# Barrier for a two-dimensional nucleus on a facet

A facet without steps advances into its melt when a new layer starts as an island. The problems below derive the free energy of such an island, its critical radius and its barrier, and then apply them to a model facet of the germanium (111) type.

**Conventions.** The melt has one component. Crystal and melt share the temperature $T$ and the pressure, both held fixed, and the undercooling is $\Delta T=T_m-T>0$. The latent heat $L>0$ is the heat absorbed at $T_m$ when unit volume of crystal melts. The symbol $\Delta$ in front of $g$, $s$ or $c$ means liquid minus crystal, for the amount of material that fills unit volume of crystal. The crystal density is taken as constant. A step of height $h$ has the free energy $b>0$ per length. This $b$ is independent of the direction and curvature of the step and of temperature.

## Problem 1. The driving force

(a) Find the Gibbs energy difference $\Delta g(T)$ when liquid and crystal have equal heat capacities.

(b) Find it when the heat capacities differ by a constant $\Delta c$, and give the leading relative correction to (a).

### Solution

(a) At $T_m$ the two phases are in equilibrium, so $\Delta g(T_m)=0$. The entropy difference there is the latent heat divided by the temperature, $\Delta s(T_m)=L/T_m$. At fixed pressure,

$$\frac{d\,\Delta g}{dT}=-\Delta s,\qquad \Delta g(T)=\int_T^{T_m}\Delta s(T')\,dT'.$$

Equal heat capacities make $\Delta s$ independent of temperature. The integral is then

$$\Delta g=\frac{L\,\Delta T}{T_m}.$$

It is positive below $T_m$: freezing lowers the Gibbs energy by $\Delta g$ per volume of crystal formed.

(b) Now $d\,\Delta s/dT=\Delta c/T$. Integration from $T$ up to $T_m$ gives

$$\Delta s(T)=\frac{L}{T_m}-\Delta c\,\ln\frac{T_m}{T}.$$

A second integration uses $\int_T^{T_m}\ln(T_m/T')\,dT'=\Delta T-T\ln(T_m/T)$ and yields

$$\Delta g=\frac{L\,\Delta T}{T_m}-\Delta c\left[\Delta T-T\ln\frac{T_m}{T}\right].$$

With $x=\Delta T/T_m$ the bracket equals $T_m[x+(1-x)\ln(1-x)]$. Its expansion starts with $T_m x^2/2$. To leading order in $x$ the driving force therefore changes by the relative amount

$$-\frac{\Delta c\,\Delta T}{2L}.$$

The following problems use the result of (a), and Problem 8 evaluates the correction for the model facet.

## Problem 2. The free energy of an island

A disc of radius $r$ and height $h$ crystallises on a flat facet of area $A$. The facet has the interfacial free energy $\gamma$ per area. Find the change $F(r)$ of the Gibbs energy.

### Solution

Three contributions have to be counted.

1. **Volume.** The disc contains the crystal volume $\pi r^2h$. Its formation from the melt contributes $-\pi r^2h\,\Delta g$.
2. **Terraces.** The disc covers the area $\pi r^2$ of the old facet and exposes a top face of the same area and orientation. The terrace energy is $\gamma A$ before and $\gamma(A-\pi r^2)+\gamma\pi r^2=\gamma A$ after, so its change is zero.
3. **Edge.** The disc is bounded by a step of length $2\pi r$, which contributes $2\pi r b$.

The sum is

$$F(r)=2\pi r b-\pi r^2H,\qquad H=h\,\Delta g=\frac{hL\,\Delta T}{T_m}.$$

The quantity $H$ is the Gibbs energy released per area of completed layer. The facet energy $\gamma$ has dropped out, and the cost of the island lies in its edge.

The dimensions agree: $b$ is an energy per length and $H$ an energy per area, so both terms of $F$ are energies and $b/H$ is a length.

## Problem 3. Critical radius and barrier

(a) Find the maximum of $F(r)$ and its height.

(b) Express $F$ through these two quantities, and find the radius beyond which the island has a lower Gibbs energy than the bare facet.

### Solution

(a) The derivative is

$$F'(r)=2\pi b-2\pi rH.$$

It vanishes at $r^*=b/H$. The second derivative $-2\pi H$ is negative, so this point is a maximum. Insertion gives

$$F(r^*)=\frac{2\pi b^2}{H}-\frac{\pi b^2}{H}=\frac{\pi b^2}{H}.$$

With $H$ from Problem 2,

$$\boxed{r^*=\frac{bT_m}{hL\,\Delta T},\qquad W^*=\frac{\pi b^2T_m}{hL\,\Delta T}}$$

The barrier can also be written $W^*=\pi r^*b$. This is half of the edge energy $2\pi r^*b$; the volume term has paid for the other half.

(b) Completing the square gives, for every $r$,

$$F(r)=\frac{\pi b^2}{H}-\pi H\left(r-\frac bH\right)^2.$$

Since $\pi Hr^{*2}=W^*$, this is

$$F(r)=W^*\left[1-\left(\frac{r}{r^*}-1\right)^2\right].$$

The zeros are $r=0$ and $r=2r^*$. An island with $r>2r^*$ has $F<0$. Between $r^*$ and $2r^*$ the Gibbs energy is still above that of the bare facet, but it falls as the island grows.

Both $r^*$ and $W^*$ vary as $1/\Delta T$. They differ in their dependence on the step energy: doubling $b$ doubles the radius and quadruples the barrier.

## Problem 4. Why the disc sets the barrier

(a) A regular polygon with $n$ sides and inradius $a$ replaces the disc, with the same $b$ on all sides. Find its critical inradius and barrier, and evaluate the barrier for the triangle and the hexagon.

(b) Show that no sequence of shapes of a single island can avoid the barrier $W^*$ of the disc.

### Solution

(a) Each side has the length $2a\tan(\pi/n)$. The perimeter $P$ and the area $S$ are

$$P=2na\tan\frac{\pi}{n},\qquad S=\frac{aP}{2}=na^2\tan\frac{\pi}{n}.$$

The free energy is therefore

$$F_n(a)=bP-HS=n\tan\frac{\pi}{n}\,\left(2ab-a^2H\right).$$

The bracket has its maximum $b^2/H$ at $a^*=b/H$. The critical inradius equals the critical radius of the disc, and the barrier is

$$W_n^*=n\tan\frac{\pi}{n}\,\frac{b^2}{H}.$$

For the triangle the prefactor is $3\sqrt3$, and for the hexagon it is $2\sqrt3$. Relative to the disc the barriers are larger by the factors 1.65 and 1.10. As $n\to\infty$, $n\tan(\pi/n)\to\pi$, and the result for the disc returns.

(b) Let the island grow from zero area to an area above $S^*=\pi r^{*2}$ through any sequence of shapes with continuously changing area. At some stage the area equals $S^*$. The isoperimetric theorem states $P^2\ge4\pi S$ for a plane figure, so at this stage $P\ge2\pi r^*$ and

$$bP-HS^*\ge2\pi r^*b-\pi r^{*2}H=W^*.$$

Every such sequence therefore reaches at least the free energy $W^*$. The growing disc reaches $W^*$ and no more, so it gives the lowest barrier for a step energy independent of direction.

## Problem 5. One layer or several

An island consists of $m$ layers with a common edge of height $mh$. Its edge has the free energy $b_m$ per length, with $b_1=b$.

(a) Find the barrier $W_m^*$.

(b) State when a single layer has the lower barrier, and evaluate the case $b_m=mb$.

### Solution

(a) The volume term of the island is $m$ times that of a single layer, and the terrace energy cancels as in Problem 2. Hence

$$F_m(r)=2\pi rb_m-\pi r^2mH.$$

This is the function of Problem 3 with $b\to b_m$ and $H\to mH$. Its maximum is

$$W_m^*=\frac{\pi b_m^2}{mH}.$$

(b) The ratio to the barrier of a single layer is

$$\frac{W_m^*}{W^*}=\frac1m\left(\frac{b_m}{b}\right)^2.$$

The single layer has the lower barrier if $b_m>\sqrt m\,b$. Additive edge energies, $b_m=mb$, meet this condition for every $m>1$ and give $W_m^*=mW^*$. Under this premise a double layer has twice the barrier, and $h$ in the boxed result is the height of one layer.

## Problem 6. The critical island as an unstable equilibrium

The edge moves outward with the velocity $dr/dt=Mf$. Here $M>0$ is a constant mobility and $f$ is the Gibbs energy released per length of edge and per distance advanced.

(a) Find $f(r)$ and the undercooling at which an island of radius $r$ is in equilibrium.

(b) Show that the equilibrium is unstable, and find the time constant of the instability.

(c) Find the time in which an island grows from $2r^*$ to $4r^*$.

### Solution

(a) An advance by $dr$ changes the Gibbs energy by $F'(r)\,dr$ along an edge of length $2\pi r$. Therefore

$$f(r)=-\frac{F'(r)}{2\pi r}=H-\frac br.$$

The curvature of the edge reduces the driving force by $b/r$. Equilibrium requires $H=b/r$, which is the undercooling

$$\Delta T_r=\frac{bT_m}{hLr}.$$

Solving this relation for $r$ at a given undercooling returns the critical radius of Problem 3.

(b) With $v=MH$, the velocity of a straight step, the law of motion becomes

$$\frac{dr}{dt}=v\left(1-\frac{r^*}{r}\right).$$

An island with $r<r^*$ shrinks and one with $r>r^*$ grows. For a small deviation $\delta=r-r^*$ the linearised equation is $d\delta/dt=v\delta/r^*$. The deviation grows as $e^{t/\tau}$ with

$$\tau=\frac{r^*}{v}=\frac{b}{MH^2}.$$

For constant $M$ this time varies as $1/\Delta T^2$.

On both sides of $r^*$ the motion lowers the Gibbs energy, because $dF/dt=F'(r)\,dr/dt=-2\pi rMf^2\le0$. The law of motion therefore cannot carry an island from $r=0$ over the maximum; a thermal fluctuation has to supply $W^*$.

(c) Separation of variables with $\rho=r/r^*$ gives

$$t=\tau\int_2^4\frac{\rho}{\rho-1}\,d\rho=\tau\,(2+\ln3).$$

A straight step covers the same distance $2r^*$ in the time $2\tau$. The curvature thus lengthens the time by the factor 1.55.

## Problem 7. The barrier in thermal units

Let an island state of free energy $F$ have the Boltzmann weight $e^{-F/k_BT}$ relative to the bare facet. Define $B=W^*/k_BT$.

(a) Find the range of radii in which $F$ lies within $k_BT$ of its maximum.

(b) Find how the weight $e^{-B}$ of the critical island responds to a small relative change of the undercooling.

(c) Find the smallest undercooling at which $B$ has fallen to a prescribed value $B_0$.

### Solution

(a) Problem 3 gives $W^*-F=W^*(r/r^*-1)^2$. The condition $W^*-F\le k_BT$ is therefore

$$|r-r^*|\le\frac{r^*}{\sqrt B}.$$

For $B\ge1$ both limits are non-negative radii.

(b) Since $T=T_m-\Delta T$,

$$B=\frac{\pi b^2T_m}{hLk_B\,\Delta T\,(T_m-\Delta T)}.$$

The logarithmic derivative of the weight is

$$\frac{d\ln e^{-B}}{d\ln\Delta T}=-\Delta T\frac{dB}{d\,\Delta T}=B\left(1-\frac{\Delta T}{T}\right).$$

The first term comes from the barrier and the second from the thermal energy, which decreases as the undercooling rises. For $\Delta T\ll T$ the relative change of the weight is $B$ times the relative change of the undercooling.

(c) Setting $B=B_0$ gives a quadratic equation,

$$\Delta T\,(T_m-\Delta T)=D,\qquad D=\frac{\pi b^2T_m}{hLk_BB_0}.$$

For $4D\le T_m^2$ its smaller root is

$$\Delta T_0=\frac{T_m}{2}\left[1-\sqrt{1-\frac{4D}{T_m^2}}\right].$$

The product $\Delta T(T_m-\Delta T)$ rises up to $\Delta T=T_m/2$, so $B$ falls there and first reaches $B_0$ at this root.

## Problem 8. A germanium-type (111) facet at small undercooling

A model facet of the germanium (111) type has the following assumed parameters: melting temperature 1200 K, latent heat 2.5 × 10⁹ J/m³, layer height 0.3 nm and step free energy 10⁻¹¹ J/m. The undercooling is 1 K. The results belong to this model.

(a) Find $\Delta g$, $H$, $r^*$ and $W^*$.

(b) Find $B$, the weight of the critical island and the range of radii within $k_BT$ of the maximum.

(c) Compare with undercoolings of 2 K and 5 K.

(d) Find the undercooling at which $B$ falls to 10. Find also the step energy that would give this $B$ at the original undercooling.

(e) Find how a hexagonal island, and separately an assumed heat capacity difference $\Delta c$ of 10⁵ J/(m³ K), change the barrier.

### Solution

(a) The driving force is $\Delta g=L\Delta T/T_m$ = 2.08 × 10⁶ J/m³. Multiplication by the layer height gives $H$ = 6.25 × 10⁻⁴ J/m². The critical radius and barrier follow:

- $r^*=b/H$ = 16 nm,
- $W^*=\pi b^2/H$ = 5.03 × 10⁻¹⁹ J, or 3.14 eV.

(b) The temperature is 1199 K and the thermal energy $k_BT$ is 0.103 eV. The ratio is $B$ = 30.4, and the Boltzmann weight of the critical island is $e^{-B}$ = 6.5 × 10⁻¹⁴. The free energy lies within $k_BT$ of its maximum for radii that differ from $r^*$ by at most 2.90 nm.

(c) The same formulas give the table.

| $\Delta T$ (K) | $r^*$ (nm) | $W^*$ (eV) | $W^*/k_BT$ |
|---|---|---|---|
| 1 | 16 | 3.14 | 30.4 |
| 2 | 8 | 1.57 | 15.2 |
| 5 | 3.20 | 0.627 | 6.09 |

Between the first and the second row the radius and the barrier are halved. The weight $e^{-B}$ rises by the factor 3.9 × 10⁶, because the barrier stands in an exponent.

Raising the undercooling from 1 K to 2 K halves both the radius and the height of the maximum of $F(r)$, plotted here for the disc with $b$, $h$, $L$ and $T_m$ held at the values of the model facet. At the larger undercooling $F$ becomes negative beyond $2r^*$ = 16 nm, while at the smaller one it stays positive over the whole range shown.

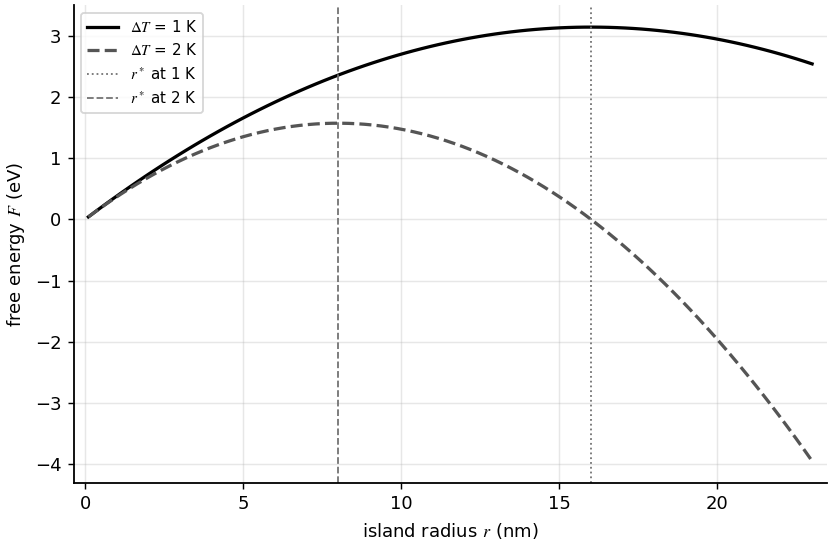

(d) Problem 7(c) gives $\Delta T_0$ = 3.04 K. At the original undercooling, $W^*=B_0k_BT$ requires

$$b=\sqrt{\frac{B_0k_BT\,hL\,\Delta T}{\pi T_m}},$$

which is 5.74 × 10⁻¹² J/m. This is 0.574 times the assumed step energy. The square root expresses the quadratic dependence of the barrier on $b$.

(e) For a hexagonal island with the same step energy, Problem 4 gives the barrier 3.46 eV and the ratio $W_6^*/k_BT$ = 33.5.

For the disc with unequal heat capacities, the full expression of Problem 1(b) replaces $L\Delta T/T_m$. A positive $\Delta c$ lowers the driving force, and since $W^*$ is inversely proportional to $\Delta g$, the barrier rises. Its relative increase is 2.0 × 10⁻⁵, in agreement with the leading-order value $\Delta c\,\Delta T/(2L)$. For the model facet at this undercooling, the shape of the island thus changes the barrier more than the assumed heat capacity difference does.